# Completeness and dimension of the Slater-determinant basis

The ordered Slater determinants built from $M$ orthonormal spin orbitals form an orthonormal basis of the antisymmetric $N$-particle space over those orbitals. This page proves the statement, counts the basis functions with and without a fixed spin projection, and relates determinant coefficients to product-basis coefficients.

## Premises and conventions

1. **One-particle space.** The spin orbitals $\varphi_1,\dots,\varphi_M$ are finite in number and orthonormal, $\int \varphi_p^*(x)\,\varphi_q(x)\,dx=\delta_{pq}$. Here $x=(\mathbf r,\sigma)$ combines position and spin, and $\int dx$ means integration over $\mathbf r$ and summation over $\sigma$.
2. **Product space.** An $N$-particle wave function is a linear combination of products $\varphi_{p_1}(x_1)\cdots\varphi_{p_N}(x_N)$. These combinations form the space $\mathcal H_N$, with inner product $\langle\Psi|\Psi'\rangle=\int\Psi^*\Psi'\,dx_1\cdots dx_N$.
3. **Antisymmetry.** The particles are identical fermions, so $\Psi$ changes sign when any two arguments $x_j$ and $x_k$ are exchanged. The functions in $\mathcal H_N$ with this property form the subspace $\mathcal A_N$.

The numbering of the spin orbitals is chosen once and then kept. An **ordered tuple** is a list $I=(i_1,\dots,i_N)$ with $1\le i_1<\dots<i_N\le M$, and $\sum_I$ runs over all such lists. The letters $P$ and $Q$ denote permutations of $1,\dots,N$. The sign $\operatorname{sgn}P$ is $+1$ for a product of an even number of transpositions and $-1$ for an odd number.

## Step 1: the coefficient tensor

The inner product of two product functions factorises into one-particle integrals. By premise 1,

$$
\langle\varphi_{p_1}\cdots\varphi_{p_N}|\varphi_{q_1}\cdots\varphi_{q_N}\rangle=\prod_{k=1}^N\delta_{p_kq_k}, \tag{1}
$$

where the $k$-th factor of each product has the argument $x_k$. The $M^N$ products are therefore orthonormal, and by premise 2 they span $\mathcal H_N$. Every $\Psi$ in $\mathcal H_N$ has an expansion

$$
\Psi(x_1,\dots,x_N)=\sum_{p_1,\dots,p_N=1}^M T_{p_1\dots p_N}\,\varphi_{p_1}(x_1)\cdots\varphi_{p_N}(x_N). \tag{2}
$$

Each index in (2) runs independently from 1 to $M$, and no prefactor stands before the sum. This fixes the normalisation of the **coefficient tensor** $T$. Projecting (2) on a product and using (1) gives $T_{p_1\dots p_N}=\langle\varphi_{p_1}\cdots\varphi_{p_N}|\Psi\rangle$, so the tensor is unique.

## Step 2: antisymmetry of the tensor

Exchange $x_j$ and $x_k$ in (2), then swap the names of the summation indices $p_j$ and $p_k$. The products return to their original form, and the tensor now carries its $j$-th and $k$-th indices in exchanged positions. Because the expansion is unique, premise 3 is equivalent to

$$
T_{\dots p_k\dots p_j\dots}=-T_{\dots p_j\dots p_k\dots}
$$

for every pair of positions. This has two consequences.

First, if two indices are equal, the element equals its own negative and vanishes.

Second, every permutation is a product of transpositions, each contributing a factor $-1$. Hence

$$
T_{i_{P(1)}\dots i_{P(N)}}=\operatorname{sgn}P\;T_{i_1\dots i_N}. \tag{3}
$$

A list of $N$ distinct indices can be sorted into increasing order in one way, so it equals $(i_{P(1)},\dots,i_{P(N)})$ for a unique ordered tuple $I$ and a unique $P$. An antisymmetric tensor is thus fixed by its elements on the ordered tuples. For $N>M$ every index list contains a repetition, so $T=0$ and $\mathcal A_N$ is the zero space. From here on $1\le N\le M$.

## Step 3: ordered determinants

For each ordered tuple define

$$
\Phi_I=\frac{1}{\sqrt{N!}}
\begin{vmatrix}
\varphi_{i_1}(x_1)&\cdots&\varphi_{i_N}(x_1)\\
\vdots&&\vdots\\
\varphi_{i_1}(x_N)&\cdots&\varphi_{i_N}(x_N)
\end{vmatrix}.
$$

Rows belong to particles and columns to spin orbitals. The Leibniz formula for a determinant gives

$$
\Phi_I=\frac{1}{\sqrt{N!}}\sum_P\operatorname{sgn}P\;\varphi_{i_{P(1)}}(x_1)\cdots\varphi_{i_{P(N)}}(x_N). \tag{4}
$$

By (4), $\Phi_I$ lies in $\mathcal H_N$. Exchanging two particle coordinates exchanges two rows and reverses the sign, so $\Phi_I$ lies in $\mathcal A_N$. Listing the same orbitals in another order permutes the columns and gives $\pm\Phi_I$. The ordering convention selects one function from each such family and fixes its sign.

## Step 4: orthonormality

Insert (4) for two ordered tuples $I$ and $J$, and evaluate the overlaps of the products with (1):

$$
\langle\Phi_I|\Phi_J\rangle=\frac1{N!}\sum_{P,Q}\operatorname{sgn}P\,\operatorname{sgn}Q\prod_{k=1}^N\delta_{i_{P(k)},\,j_{Q(k)}}.
$$

A nonzero term requires $I$ and $J$ to contain the same labels. Both lists are increasing, so they must then be identical, and the sum vanishes for $I\ne J$.

For $I=J$ the condition reads $i_{P(k)}=i_{Q(k)}$ for all $k$. The labels are distinct, which forces $P=Q$. There remain $N!$ terms, each equal to $(\operatorname{sgn}P)^2=1$, and they cancel the prefactor:

$$
\langle\Phi_I|\Phi_J\rangle=\delta_{IJ}. \tag{5}
$$

Linear independence follows: if $\sum_I b_I\Phi_I=0$, projection on $\Phi_J$ gives $b_J=0$ for every $J$.

## Step 5: completeness and the factor $\sqrt{N!}$

Let $\Psi$ be any function in $\mathcal A_N$. By Step 2, the terms of (2) with a repeated index vanish, and each remaining index list occurs once when we sum over ordered tuples and their permutations. Therefore

$$
\Psi=\sum_I\sum_P T_{i_{P(1)}\dots i_{P(N)}}\,\varphi_{i_{P(1)}}(x_1)\cdots\varphi_{i_{P(N)}}(x_N).
$$

Equation (3) takes the tensor element out of the inner sum:

$$
\Psi=\sum_I T_{i_1\dots i_N}\sum_P\operatorname{sgn}P\;\varphi_{i_{P(1)}}(x_1)\cdots\varphi_{i_{P(N)}}(x_N).
$$

By (4) the inner sum is $\sqrt{N!}\,\Phi_I$. Hence

$$
\boxed{\;\Psi=\sum_I c_I\,\Phi_I,\qquad c_I=\langle\Phi_I|\Psi\rangle=\sqrt{N!}\;T_{i_1\dots i_N}\;} \tag{6}
$$

where the identification with $\langle\Phi_I|\Psi\rangle$ follows from (5). Since $\Psi$ was arbitrary, the ordered determinants span $\mathcal A_N$. Together with (5), this makes them an orthonormal basis.

The same factor makes the norm agree in the two bases. Each ordered element of $T$ occurs $N!$ times in the full tensor, up to sign, so

$$
\langle\Psi|\Psi\rangle=\sum_{p_1,\dots,p_N}|T_{p_1\dots p_N}|^2=N!\sum_I|T_{i_1\dots i_N}|^2=\sum_I|c_I|^2. \tag{7}
$$

For a normalised state the squared moduli of the $c_I$ add up to 1, and those of the ordered tensor elements add up to $1/N!$.

## Step 6: the closure relation

Now let $\Psi$ be any function in $\mathcal H_N$, antisymmetric or not. Define the antisymmetriser $\hat A$ by its action on the coefficient tensor:

$$
(\hat AT)_{p_1\dots p_N}=\frac1{N!}\sum_P\operatorname{sgn}P\;T_{p_{P(1)}\dots p_{P(N)}}.
$$

Exchanging two indices composes every $P$ with one transposition. This reorders the terms and reverses each sign, so $\hat AT$ is antisymmetric.

From (1), (2) and (4),

$$
\langle\Phi_I|\Psi\rangle=\frac1{\sqrt{N!}}\sum_P\operatorname{sgn}P\;T_{i_{P(1)}\dots i_{P(N)}}=\sqrt{N!}\,(\hat AT)_{i_1\dots i_N}.
$$

By (6), the right-hand side is the coefficient of $\Phi_I$ in the antisymmetric function $\hat A\Psi$. Thus $\hat A\Psi=\sum_I\Phi_I\langle\Phi_I|\Psi\rangle$ for every $\Psi$, which is the closure relation

$$
\sum_I|\Phi_I\rangle\langle\Phi_I|=\hat A. \tag{8}
$$

On $\mathcal H_N$ this sum is the orthogonal projector onto $\mathcal A_N$, and on $\mathcal A_N$ it is the identity.

## Step 7: the dimension

The dimension of $\mathcal A_N$ equals the number of ordered tuples. A list of distinct labels offers $M$ choices for its first entry, $M-1$ for the second, and so on down to $M-N+1$ for the last. Each ordered tuple accounts for $N!$ of these lists, so

$$
\boxed{\;\dim\mathcal A_N=\frac{M(M-1)\cdots(M-N+1)}{N!}=\binom MN\;} \tag{9}
$$

Taking the trace of (8) shows that this number is also $\operatorname{Tr}\hat A$.

## Step 8: fixed spin projection

This step needs a fourth premise.

4. **Spin structure.** The particles have spin $1/2$, and the $M$ spin orbitals are products of $K=M/2$ orthonormal spatial orbitals $\psi_1,\dots,\psi_K$ with the orthonormal spin functions $\alpha$ (up) and $\beta$ (down).

We number the up-spin orbitals first: $\varphi_k=\psi_k\alpha$ and $\varphi_{K+k}=\psi_k\beta$ for $k=1,\dots,K$.

The operator $\hat S_z=\sum_{j=1}^N\hat s_z(j)$ multiplies a product function by $\hbar/2$ times the number of its $\alpha$ factors minus the number of its $\beta$ factors. All products in (4) contain the same spin orbitals. If $I$ contains $N_\uparrow$ up-spin and $N_\downarrow$ down-spin labels, then

$$
\hat S_z\Phi_I=\hbar M_S(I)\,\Phi_I,\qquad M_S(I)=\tfrac12(N_\uparrow-N_\downarrow).
$$

Suppose that $\Psi$ in $\mathcal A_N$ satisfies $\hat S_z\Psi=\hbar M_S\Psi$. Inserting (6) and projecting on $\Phi_I$ gives $[M_S(I)-M_S]\,c_I=0$. The coefficients of all determinants with another spin projection vanish, so the determinants with $M_S(I)=M_S$ are an orthonormal basis of this eigenspace, $\mathcal A_{N,M_S}$.

Fixing $N$ and $M_S$ fixes $N_\uparrow=N/2+M_S$ and $N_\downarrow=N/2-M_S$. A determinant is then specified by two independent choices: $N_\uparrow$ of the $K$ spatial orbitals for spin up, and $N_\downarrow$ of them for spin down. Counting each choice as in Step 7 gives

$$
\boxed{\;\dim\mathcal A_{N,M_S}=\binom K{N_\uparrow}\binom K{N_\downarrow}\;} \tag{10}
$$

when $N_\uparrow$ and $N_\downarrow$ are integers between 0 and $K$. Otherwise no determinant qualifies and the dimension is zero.

Comparing the coefficients of $t^N$ in $(1+t)^K(1+t)^K=(1+t)^M$ gives

$$
\sum_{N_\uparrow=0}^N\binom K{N_\uparrow}\binom K{N-N_\uparrow}=\binom MN,
$$

where a binomial coefficient is zero if its lower entry exceeds its upper one. The dimensions (10) therefore add up to the dimension (9).

Equations (5) to (9) rest on premises 1 to 3, and (10) rests on premise 4 as well. Completeness refers to the space $\mathcal A_N$ built on the chosen $M$ spin orbitals. No Hamiltonian entered the argument.

## Numerical illustration: H₂ in a minimal basis

### Orbitals

Model the molecule by two electrons and two fixed nuclei, A and B, a distance $R$ apart. Each nucleus carries one normalised $1s$ function,

$$
\chi_A=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_A},\qquad \chi_B=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_B},
$$

where $r_A$ and $r_B$ are the distances from the nuclei. The assumed model parameters are $R$ = 1.4 $a_0$ and $\zeta$ = 1.0 $a_0^{-1}$, with $a_0$ the Bohr radius. The numbers below belong to this model.

For the overlap $s=\langle\chi_A|\chi_B\rangle$ use the prolate spheroidal coordinates $\lambda=(r_A+r_B)/R$ and $\mu=(r_A-r_B)/R$. After integration over the azimuth, the volume element is $2\pi(R/2)^3(\lambda^2-\mu^2)\,d\lambda\,d\mu$. With $\rho=\zeta R$,

$$
s=\frac{\rho^3}{4}\int_1^\infty d\lambda\int_{-1}^1d\mu\,(\lambda^2-\mu^2)\,e^{-\rho\lambda}=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right),
$$

which gives $s$ = 0.7529. The two functions are not orthogonal, so to satisfy premise 4 we use their orthonormal combinations

$$
g=\frac{\chi_A+\chi_B}{\sqrt{2(1+s)}},\qquad u=\frac{\chi_A-\chi_B}{\sqrt{2(1-s)}}.
$$

The spin orbitals are $\varphi_1=g\alpha$, $\varphi_2=u\alpha$, $\varphi_3=g\beta$ and $\varphi_4=u\beta$. With $K=2$, $M=4$ and $N=2$, the product space has dimension 16, and (9) gives 6 determinants. By (10), the sectors $M_S=+1,0,-1$ contain 1, 4 and 1 of them.

### Expansion of a state

Take the covalent singlet

$$
\Psi=\frac{\chi_A\chi_B+\chi_B\chi_A}{\sqrt{2(1+s^2)}}\;\frac{\alpha\beta-\beta\alpha}{\sqrt2},
$$

where the first factor in each product belongs to electron 1. The spatial part is symmetric and the spin part antisymmetric, so $\Psi$ lies in $\mathcal A_2$. It is normalised because the spatial numerator has squared norm $2(1+s^2)$.

Inverting the definitions of $g$ and $u$ gives

$$
\chi_{A,B}=\sqrt{\frac{1+s}{2}}\;g\pm\sqrt{\frac{1-s}{2}}\;u,
$$

with the upper sign for A. The mixed terms cancel in the symmetric sum, leaving $\chi_A\chi_B+\chi_B\chi_A=(1+s)\,gg-(1-s)\,uu$. Multiplying by the spin part and comparing with (2), we find four nonzero tensor elements:

$$
T_{13}=-T_{31}=\frac{1+s}{2\sqrt{1+s^2}},\qquad T_{24}=-T_{42}=-\frac{1-s}{2\sqrt{1+s^2}}.
$$

Equation (6) with $N=2$ gives $c_I=\sqrt2\,T_{i_1i_2}$:

| $I$ | Spin orbitals | $M_S$ | $T_{i_1i_2}$ | $c_I$ | $c_I^2$ |
|---|---|---|---|---|---|
| (1,2) | $g\alpha,\ u\alpha$ | +1 | 0 | 0 | 0 |
| (1,3) | $g\alpha,\ g\beta$ | 0 | 0.7002 | 0.9902 | 0.9805 |
| (1,4) | $g\alpha,\ u\beta$ | 0 | 0 | 0 | 0 |
| (2,3) | $u\alpha,\ g\beta$ | 0 | 0 | 0 | 0 |
| (2,4) | $u\alpha,\ u\beta$ | 0 | -0.0987 | -0.1396 | 0.0195 |
| (3,4) | $g\beta,\ u\beta$ | −1 | 0 | 0 | 0 |

The squares of the ordered tensor elements add up to 0.5000 and those of the determinant coefficients to 1.0000, as (7) requires.

Compared with the weight $c_{(1,3)}^2$ of the determinant built from $g$, the weight $c_{(2,4)}^2$ of the one built from $u$ is small at short distances but catches up as the nuclei separate. The figure shows both for the covalent singlet as functions of $R$ at fixed $\zeta$ = 1.0 $a_0^{-1}$, with the distance of the table, $R$ = 1.4 $a_0$, marked. As the overlap $s$ falls towards zero, the state changes from almost a single determinant to two determinants of weight $1/2$ each, while the sum of the weights stays at 1.

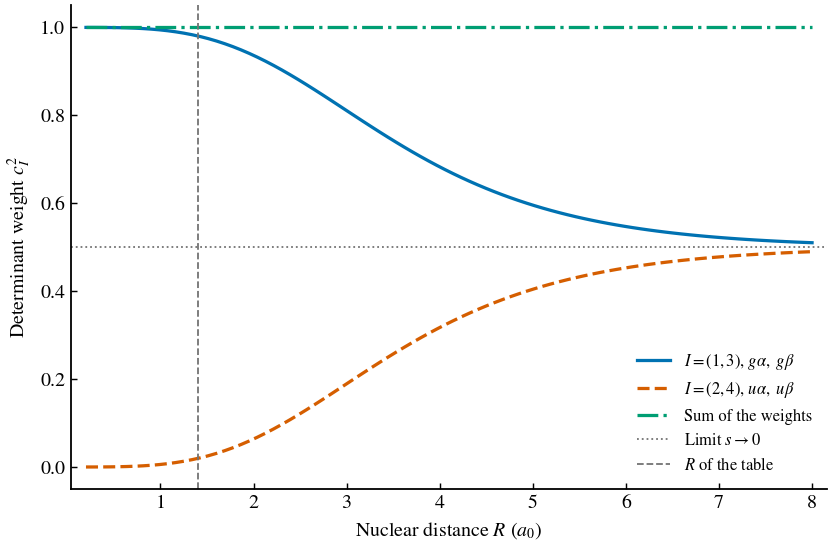

### Value at one configuration

Place electron 1 on nucleus A with spin up and electron 2 on nucleus B with spin down. There $\alpha\beta=1$ and $\beta\alpha=0$, and the definition of the singlet gives

$$
\Psi=\frac{\zeta^3}{\pi}\,\frac{1+e^{-2\rho}}{2\sqrt{1+s^2}},
$$

which equals 0.1349 $a_0^{-3}$. At the same configuration the two contributing determinants have the values

$$
\Phi_{(1,3)}=\frac{\zeta^3}{\pi}\,\frac{(1+e^{-\rho})^2}{2\sqrt2\,(1+s)},\qquad
\Phi_{(2,4)}=-\frac{\zeta^3}{\pi}\,\frac{(1-e^{-\rho})^2}{2\sqrt2\,(1-s)}.
$$

Multiplied by their coefficients, they contribute 0.0988 $a_0^{-3}$ and 0.0361 $a_0^{-3}$. The sum, 0.1349 $a_0^{-3}$, reproduces the direct value.